# Margin comments on the Fisher inequality $\gamma\le(2-\eta)\nu$

### 1. At "take a ferromagnet": the antiferromagnet becomes one

Place spins $S_i=\pm1$ on the sites $(m,n)$ of an infinite square lattice of spacing $a$, and let $\epsilon_i=(-1)^{m+n}$. With a nearest-neighbour coupling $J>0$ and a staggered field $h$, measured as an energy, the Ising antiferromagnet has the energy

$$E=J\sum_{\langle ij\rangle}S_iS_j-h\sum_i\epsilon_iS_i ,$$

each bond being counted once. Neighbours have opposite $\epsilon_i$, so the variables $\sigma_i=\epsilon_iS_i$ give a ferromagnet in a uniform field:

$$E=-J\sum_{\langle ij\rangle}\sigma_i\sigma_j-h\sum_i\sigma_i .$$

We take $h=0$ and $T\ge T_c$, where $\langle\sigma_i\rangle=0$. The pair correlation is $G(\mathbf r,T)=\langle\sigma_0\sigma_{\mathbf r}\rangle=\epsilon_{\mathbf r}\langle S_0S_{\mathbf r}\rangle$. By the fluctuation–response relation the susceptibility per site, $\partial\langle\sigma\rangle/\partial h$, equals $\chi/k_BT$ with

$$\chi=\sum_{\mathbf r}G(\mathbf r,T).$$

The exponent $\gamma$ below therefore belongs to the staggered susceptibility of the antiferromagnet.

### 2. At "positive and decreasing with temperature"

Put $K=J/k_BT$. Griffiths' inequalities for ferromagnetic Ising couplings state that a product of spins has a non-negative average, and that two such products have a non-negative covariance. The first gives $G\ge0$. The second gives

$$\frac{\partial G}{\partial K}=\sum_{\langle ij\rangle}\big[\langle\sigma_0\sigma_{\mathbf r}\sigma_i\sigma_j\rangle-\langle\sigma_0\sigma_{\mathbf r}\rangle\langle\sigma_i\sigma_j\rangle\big]\ge0$$

on a finite lattice, and the monotonicity passes to the infinite limit. With $G_c(\mathbf r)=G(\mathbf r,T_c)$,

$$0\le G(\mathbf r,T)\le G_c(\mathbf r)\qquad(T\ge T_c).\tag{1}$$

### 3. At "define the exponents": what dimensions settle

From $J$, $k_BT$ and $a$ one can form one independent pure number, $K$, or equivalently $t=(T-T_c)/T_c$. Hence $\chi$ is a function of $t$, and each correlation length is $a$ times a function of $t$. A power of $r/a$ is dimensionless whatever its exponent, so dimensional analysis leaves the exponents open. From here on lengths are in units of $a$ unless a unit is written.

For $p>0$ and $r=|\mathbf r|$, define a moment, a length and a critical partial sum:

$$\mu_p=\sum_{\mathbf r}r^pG(\mathbf r,T),\qquad \xi_p=\Big(\frac{\mu_p}{\chi}\Big)^{1/p},\qquad X(R)=\sum_{r\le R}G_c(\mathbf r).$$

In this convention $\xi_2$ is the root-mean-square distance under the weight $G/\chi$. We assume that $\chi$ and $\mu_p$ are finite for $t>0$, and that the limits

$$\gamma=\lim_{t\to0}\frac{\ln\chi}{\ln(1/t)},\qquad \nu_p=\lim_{t\to0}\frac{\ln\xi_p}{\ln(1/t)},\qquad s=\lim_{R\to\infty}\frac{\ln X}{\ln R}$$

exist, with $\nu_p>0$. We define $\eta=2-s$. If $G_c\propto r^{-(d-2+\eta)}$ at large $r$ in $d$ dimensions with $\eta<2$, summing with the shell weight $r^{d-1}$ gives $X\propto R^{2-\eta}$, so this $\eta$ is the one in the critical decay law.

### 4. At "split the sum"

Choose a radius $R$. Inside it, (1) bounds the sum by $X(R)$. Outside it $(r/R)^p>1$, and positivity gives

$$\sum_{r>R}G\le\sum_{r>R}\Big(\frac rR\Big)^pG\le\frac{\mu_p}{R^p}=\chi\Big(\frac{\xi_p}{R}\Big)^p .$$

Thus $\chi\le X(R)+\chi(\xi_p/R)^p$. For $R>\xi_p$ the last term is a fraction of $\chi$ smaller than one. Moving it to the left gives

$$\chi\le\frac{X(R)}{1-(\xi_p/R)^p}.\tag{2}$$

This holds at each temperature above $T_c$.

### 5. At "compare the exponents"

Set $R=\lambda\xi_p$ with fixed $\lambda>1$. Take the logarithm of (2) and divide by $\ln(1/t)$, which is positive for $t<1$:

$$\frac{\ln\chi}{\ln(1/t)}\le\frac{\ln X(\lambda\xi_p)}{\ln(\lambda\xi_p)}\,\frac{\ln(\lambda\xi_p)}{\ln(1/t)}-\frac{\ln(1-\lambda^{-p})}{\ln(1/t)} .$$

As $t\to0$ the length $\xi_p$ diverges. The two factors tend to $s$ and $\nu_p$, and the last term tends to zero. The result is the Fisher inequality,

$$\boxed{\gamma\le(2-\eta)\,\nu_p}\tag{3}$$

Its premises are (1), the finite sums and the limits of comment 3. The dimension $d$ did not enter the proof.

### 6. At "a radius of order $\xi$": small and large $\lambda$

Add the premises $s>0$ and $\limsup_{R\to\infty}X(R)/R^s\le A$ for some constant $A$. Then (2) gives

$$\limsup_{t\to0}\frac{\chi}{\xi_p^{\,s}}\le Af(\lambda),\qquad f(\lambda)=\frac{\lambda^s}{1-\lambda^{-p}} .$$

For $\lambda=1+\delta$ with small $\delta$, the denominator is $p\delta[1-(p+1)\delta/2+\dots]$, so

$$f=\frac1{p\delta}\Big[1+\Big(s+\frac{p+1}2\Big)\delta+O(\delta^2)\Big].$$

This divergence arises because the allowance for the outer sum approaches the whole of $\chi$. For large $\lambda$ the geometric series gives $f=\lambda^s[1+\lambda^{-p}+\dots]$, which grows with the inner sum.

The crossover is the minimum of $f$. Setting $d\ln f/d\lambda=0$ gives $s(1-\lambda^{-p})=p\lambda^{-p}$. With $u=p/s$,

$$\lambda_*=(1+u)^{1/p},\qquad f(\lambda_*)=F(u)=(1+u)^{1/u}\Big(1+\frac1u\Big).\tag{4}$$

Take $p=2$ and $s=7/4$, the square-lattice value derived in comment 10. The best radius is then 1.46 times $\xi_2$, and $F$ is 3.65.

### 7. At "a moment of $G$": small and large $p$

The prefactor $F$ depends on $p$ and $\eta$ through the single ratio $u$. For small $u$, the expansion $(1+u)^{1/u}=e(1-u/2+\dots)$ gives

$$F=\frac eu\Big[1+\frac u2+O(u^2)\Big].$$

For large $u$, writing $\ln(1+u)=\ln u+\ln(1+1/u)$ gives

$$\ln F=\frac{1+\ln u}{u}+\frac1{2u^2}+O(u^{-3}),$$

so $F$ tends to 1. At the best radius the allowance for the outer sum is the fraction $\lambda_*^{-p}=1/(1+u)$ of $\chi$. The regimes meet at $p=2-\eta$, where this fraction is one half and $F=4$.

Since $d\ln F/du=-u^{-2}\ln(1+u)<0$, a higher moment lowers the prefactor. But $G/\chi$ is a probability distribution, so by Jensen's inequality $\xi_p$, and with it $\nu_p$, cannot decrease as $p$ grows. A lower moment therefore gives an exponent inequality (3) that is at least as strong.

### 8. At "the inner sum grows as $R^{2-\eta}$": the ends of the range of $\eta$

Because $G_c\le1$, the sum $X$ is at most the number of sites within $R$. Hence $s\le d$, or $\eta\ge2-d$.

For the opposite end, take a model of the inner sum with a constant $C>0$:

$$X(R)=1+C\int_1^Rr^{s-1}dr=1+C\,\frac{R^s-1}{s}.$$

For $s\ln R\ll1$ this is $1+C\ln R\,[1+\tfrac12s\ln R+\dots]$. For $s\ln R\gg1$ it is the power law $CR^s/s$, with relative correction $(s/C-1)R^{-s}$. The crossover radius $R=e^{1/s}$ is 1.77 spacings for $s=7/4$ and diverges as $\eta\to2$. At $\eta=2$, (2) limits $\chi$ to logarithmic growth in $\xi_p$, so $\gamma=0$.

### 9. At the sign "$\le$": equality and strict inequality both occur

The proof is unchanged when sums are replaced by integrals over the plane, so two trial functions can decide this point.

**One length.** Let $G=Br^{-\eta}e^{-r/\ell}$ with $B>0$, $\eta<2$ and $\ell=t^{-\nu}$, $\nu>0$. It satisfies (1), and integration gives

$$\chi=2\pi B\,\Gamma(s)\,\ell^s,\qquad \xi_p=\ell\Big[\frac{\Gamma(s+p)}{\Gamma(s)}\Big]^{1/p},\qquad A=\frac{2\pi B}s .$$

Thus $\nu_p=\nu$ and $\gamma=s\nu$, which is equality in (3). The optimised bound exceeds $\chi$ by the temperature-independent factor

$$Q(p)=\frac{AF\xi_p^{\,s}}{\chi}=\frac{F(p/s)}{\Gamma(s+1)}\Big[\frac{\Gamma(s+p)}{\Gamma(s)}\Big]^{s/p}.$$

For small $p$, $Q\simeq s\,e^{1+s\psi(s)}/[p\,\Gamma(s+1)]$, where $\psi=\Gamma'/\Gamma$. For large $p$, Stirling's formula gives $Q\simeq(p/e)^s/\Gamma(s+1)$. Between these divergences, for $s=7/4$, lies a minimum of 8.97 at $p$ equal to 1.91. The second moment gives 8.98.

**Two lengths.** Let $G=r^{-1/4}e^{-rt}+r^{-5/4}e^{-rt^2}$. This also satisfies (1), and the first term sets $s=7/4$. The moments are

$$\mu_p=2\pi\Big[\Gamma\big(\tfrac74+p\big)\,t^{-7/4-p}+\Gamma\big(\tfrac34+p\big)\,t^{-3/2-2p}\Big].$$

Putting $p=0$ gives $\chi$ and $\gamma=7/4$. The second term takes over the moment at $p=1/4$, so

$$\nu_p=\max\Big(1,\;2-\frac1{4p}\Big).$$

For $p=2$ one finds $\nu_2=15/8$, and (3) is strict. The premises therefore do not imply $\gamma=(2-\eta)\nu_p$.

### 10. At "$\eta=1/4$": bounds in every lattice direction

For the square-lattice model, the McCoy–Wu formula for the critical correlation along the diagonal is

$$D_n=G_c(n,n)=\prod_{l=1}^n\rho_l,\qquad \rho_l=\frac{\Gamma(l)^2}{\Gamma(l+\frac12)\,\Gamma(l-\frac12)} .$$

Here $\rho_l\to1$ and $\rho_j/\rho_{j+1}=1-1/(4j^2)$, so $\rho_{n+1}=\prod_{j>n}[1-1/(4j^2)]$. Also $1+1/n=\prod_{j>n}(1-1/j^2)^{-1}$. For $b_n=n^{1/4}D_n$ it follows that

$$\ln\frac{b_{n+1}}{b_n}=\sum_{j>n}\Big[\ln\Big(1-\frac1{4j^2}\Big)-\frac14\ln\Big(1-\frac1{j^2}\Big)\Big].$$

Each term is positive by Bernoulli's inequality and behaves as $3/(32j^4)$ at large $j$. The sum therefore behaves as $1/(32n^3)$, and $b_n$ rises from $b_1=2/\pi$ to a finite limit $b$. Summing once more gives

$$D_n=b\,n^{-1/4}\Big[1-\frac1{64n^2}+O(n^{-3})\Big].$$

The product at $n=40$, with this correction, gives 0.6450 for $b$.

To leave the diagonal, group the sites into square shells $k=\max(|m|,|n|)$. Shell $k\ge1$ has $8k$ sites, with $k\le r\le\sqrt2\,k$. The Messager–Miracle-Solé inequalities for the nearest-neighbour ferromagnet state that, for $m\ge n\ge0$, $G$ does not increase on stepping from $(m,n)$ to $(m+1,n)$, $(m,n+1)$ or $(m+1,n-1)$. With the lattice symmetry, every site of shell $k$ then obeys

$$G(k,k)\le G(m,n)\le G(k,0)\le G\big(\lfloor k/2\rfloor,\lfloor k/2\rfloor\big).\tag{5}$$

For $k\ge2$ we have $\lfloor k/2\rfloor\ge k/3$, so at $T_c$ the right side is at most $3^{1/4}b\,k^{-1/4}$. The coefficient is 0.849, which is below one. For $k=1$ use $G_c\le1$. On every shell, therefore,

$$\frac2\pi\,k^{-1/4}\le G_c\le k^{-1/4}.\tag{6}$$

The trapezoidal rule underestimates the integral of the concave function $k^{3/4}$. The origin and the first $N$ shells thus contribute at most

$$1+\sum_{k=1}^N8k^{3/4}\le1+\frac{32}7N^{7/4}+4N^{3/4}.\tag{7}$$

A disc of radius $R$ lies within the shells $k\le R$ and contains the shells $k\le R/\sqrt2$. By (6), $X(R)$ lies between two constant multiples of $R^{7/4}$ at large $R$. Hence $\eta=1/4$, and (7) allows $A=32/7$. With (4), the upper limit of $\chi/\xi_2^{7/4}$ as $t\to0$ is at most 16.7.

### 11. At "$\nu=1$": small and large $t$

Onsager's solution gives $K_c=\tfrac12\ln(1+\sqrt2)$ and, above $T_c$, the decay length $\xi$ along a lattice axis:

$$\frac1\xi=-\lim_{k\to\infty}\frac{\ln G(k,0)}k=-\ln\tanh K-2K .\tag{8}$$

Take the assumed values 50 K for $J/k_B$ and 0.4 nm for $a$. All temperatures and lengths quoted below belong to this model layer. Its $T_c$ is 113 K.

At $K_c$ the first two derivatives of (8) with respect to $K$ are $-4$ and $4\sqrt2$. Inserting $K_c-K=K_ct/(1+t)$ gives

$$\frac1\xi=4K_ct\Big[1-\Big(1-\frac{K_c}{\sqrt2}\Big)t+O(t^2)\Big].$$

The exponent of $\xi$ is therefore $\nu=1$, and the leading term of $\xi$ is 0.227 nm divided by $t$. The correction term reaches a tenth of the leading one when $t$ is 0.145.

At high temperature, $\tanh K=K(1-K^2/3+\dots)$ gives

$$\frac1\xi=\ln\frac1K-2K+\frac{K^2}3+O(K^4).$$

We place the crossover between the power law and the logarithm at $\xi=1$. By (8) it lies where $t$ is 0.880, at 213 K.

### 12. At "the correlation length": $\xi$ against $\xi_p$

Inequality (3) contains $\xi_p$, while (8) gives $\xi$. To connect them, insert $\sigma^2=1$ at intermediate sites along an axis. Griffiths' second inequality then gives $G(jk,0)\ge G(k,0)^j$. Taking the $j$-th root, letting $j\to\infty$ and using (5) yields

$$G\le e^{-k/\xi}\quad\text{on shell }k.\tag{9}$$

All moments are therefore finite above $T_c$.

Now cut $\mu_p$ at the shell $N=\lceil c\,\xi\ln\xi\rceil$, with a constant $c>p+2$. The inner part is at most $(\sqrt2N)^p\chi$. By (9) the outer part is $O(\xi^{1-c}N^{p+1})$, which tends to zero as $\xi\to\infty$. Since $\chi\ge1$, the length $\xi_p$ is at most a constant times $\xi\ln\xi$. Thus $\nu_p\le\nu$, and

$$\gamma\le\tfrac74\,\nu_p\le\tfrac74\,\nu=\tfrac74 .$$

The theorem of Wu, McCoy, Tracy and Barouch for this model gives $\chi\propto t^{-7/4}$ as $t\to0$. Both inequalities are then equalities, and $\nu_p=1$ for every $p>0$.

### 13. At "for each temperature": the bound far above $T_c$

Write $e^{K\sigma_i\sigma_j}=\cosh K\,(1+v\sigma_i\sigma_j)$ with $v=\tanh K$. Through order $v^2$, the spin sum for $G$ keeps the paths of at most two distinct bonds from the origin to $\mathbf r$, with a factor $v$ per bond. There are four one-step paths with $r^2=1$, four straight two-step paths with $r^2=4$, and eight bent ones with $r^2=2$. Hence

$$\chi=1+4v+12v^2+O(v^3),\qquad \mu_2=4v+32v^2+O(v^3),$$

and $\xi_2^2=4v[1+4v+O(v^2)]$. The two lengths separate in this regime, since $\xi_2/\xi\simeq2\sqrt K\ln(1/K)\to0$.

For $R<1$ the disc contains the origin alone, so $X=1$. When $\xi_2<1$, letting $R$ rise to 1 in (2) gives

$$\chi\le\frac1{1-\xi_2^2}=1+4v+32v^2+O(v^3).$$

The bound agrees with $\chi$ through first order in $v$, and its leading excess is $20v^2$.

### 14. At "as $t\to0$": a bound in numbers, and its crossovers

Use (7) for the shells up to $N$ and (9) beyond them. With $q=e^{-1/\xi}$, the differentiated geometric series gives, for each positive integer $N$,

$$\chi\le U=1+\frac{32}7N^{7/4}+4N^{3/4}+\frac{8q^{N+1}(N+1-Nq)}{(1-q)^2}.\tag{10}$$

The envelopes $k^{-1/4}$ and $e^{-k/\xi}$ cross where $(\ln k)/k=4/\xi$. The left side has the maximum $1/e$. For $\xi<4e$, that is for $t$ above 0.0541, the exponential is the lower envelope on every shell.

For $\xi>4e$, write the outer crossing as $k=e^y$ with $y>1$, and choose $N=\lfloor e^y\rfloor$. Then $\xi=4e^y/y$. With $L=\ln(\xi/4)$ this reads $y=L+\ln y$, and iteration for large $L$ gives

$$y=L+\ln L+O\Big(\frac{\ln L}L\Big).$$

The cut thus lies at $y/4$ decay lengths, a ratio that grows logarithmically as $t\to0$.

For large $\xi$ the last term of (10) becomes $8e^{-N/\xi}(N\xi+\xi^2)$. Using $e^{-N/\xi}\simeq N^{-1/4}$ and $\xi/N\simeq4/y$, we obtain, up to relative terms of order $1/\xi$,

$$U\simeq\frac{32}7\Big(\frac{\xi y}4\Big)^{7/4}\Big[1+\frac7y+\frac{28}{y^2}\Big].\tag{11}$$

In the bracket, the 1 comes from the inner shells and the other two terms from the outer shells. The two contributions are equal when $y^2=7y+28$. This crossover has $y$ equal to 9.84, a decay length of 3060 nm and $t$ equal to 7.41 × 10⁻⁵. Closer to $T_c$ the inner shells supply the larger part of (11).

Differentiate (11) with respect to $y$, using $\xi y/4=e^y$ and $d\ln\xi/dy=1-1/y$. The local exponent of the bound is

$$\gamma_U=\frac{d\ln U}{d\ln\xi}=\frac74\,\frac{y^2+8y+32}{y^2+7y+28}=\frac74\Big[1+\frac1y+O(y^{-2})\Big].\tag{12}$$

For the model layer, (8), (10) and (12) give:

| $t$ | $T-T_c$ (K) | $\xi$ (nm) | cut $Na$ (nm) | $U$ | $\gamma_U$ |
|---|---|---|---|---|---|
| 0.01 | 1.13 | 22.8 | 22.8 | 2.46 × 10⁴ | 1.94 |
| 0.001 | 0.113 | 227 | 391 | 2.04 × 10⁶ | 1.90 |
| 0.0001 | 0.0113 | 2270 | 5390 | 1.58 × 10⁸ | 1.88 |
| 0.00001 | 0.00113 | 2.27 × 10⁴ | 6.84 × 10⁴ | 1.16 × 10¹⁰ | 1.86 |

In the second row, the staggered susceptibility per site is at most $U/k_BT$, which is 2.08 × 10⁵ per meV. By (12) the local exponent of the bound exceeds $7/4$ at every finite $y$, and the excess falls as $7/(4\ln\xi)$ at large $\xi$. Since $\xi\propto1/t$ as $t\to0$, the bound grows as $[t^{-1}\ln(1/t)]^{7/4}$, whose exponent is $(2-\eta)\nu=7/4$.

The full bound (10) and its large-$\xi$ form (11) nearly coincide in the figure, where both are divided by $\xi^{7/4}$ and plotted against $t$, with $\xi$ from (8) in lattice spacings and the cut at $N=\lfloor e^y\rfloor$. A pure power $\xi^{7/4}$ would be a horizontal line, so the slow rise toward small $t$ shows the logarithmic factor in the bound. The inner and outer parts of (10), drawn separately, cross where $t$ is 7.41 × 10⁻⁵, and closer to $T_c$ the inner shells supply the larger part.

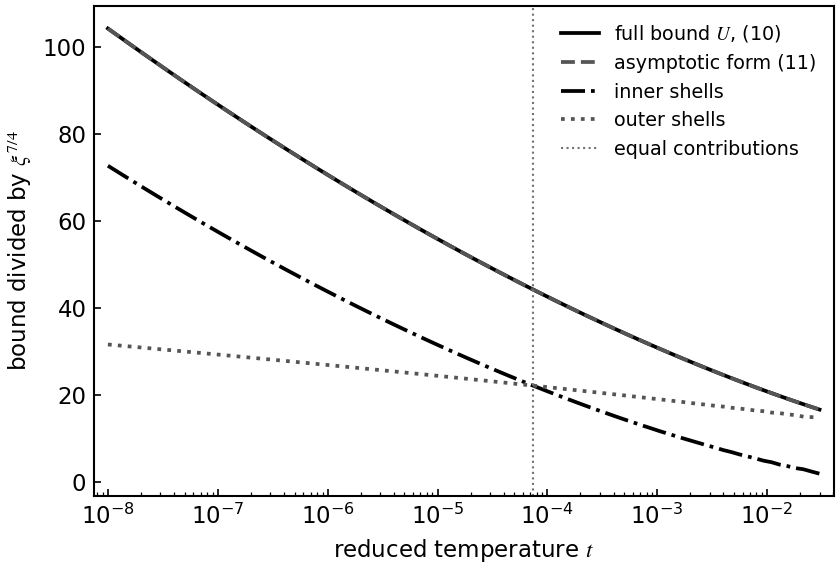

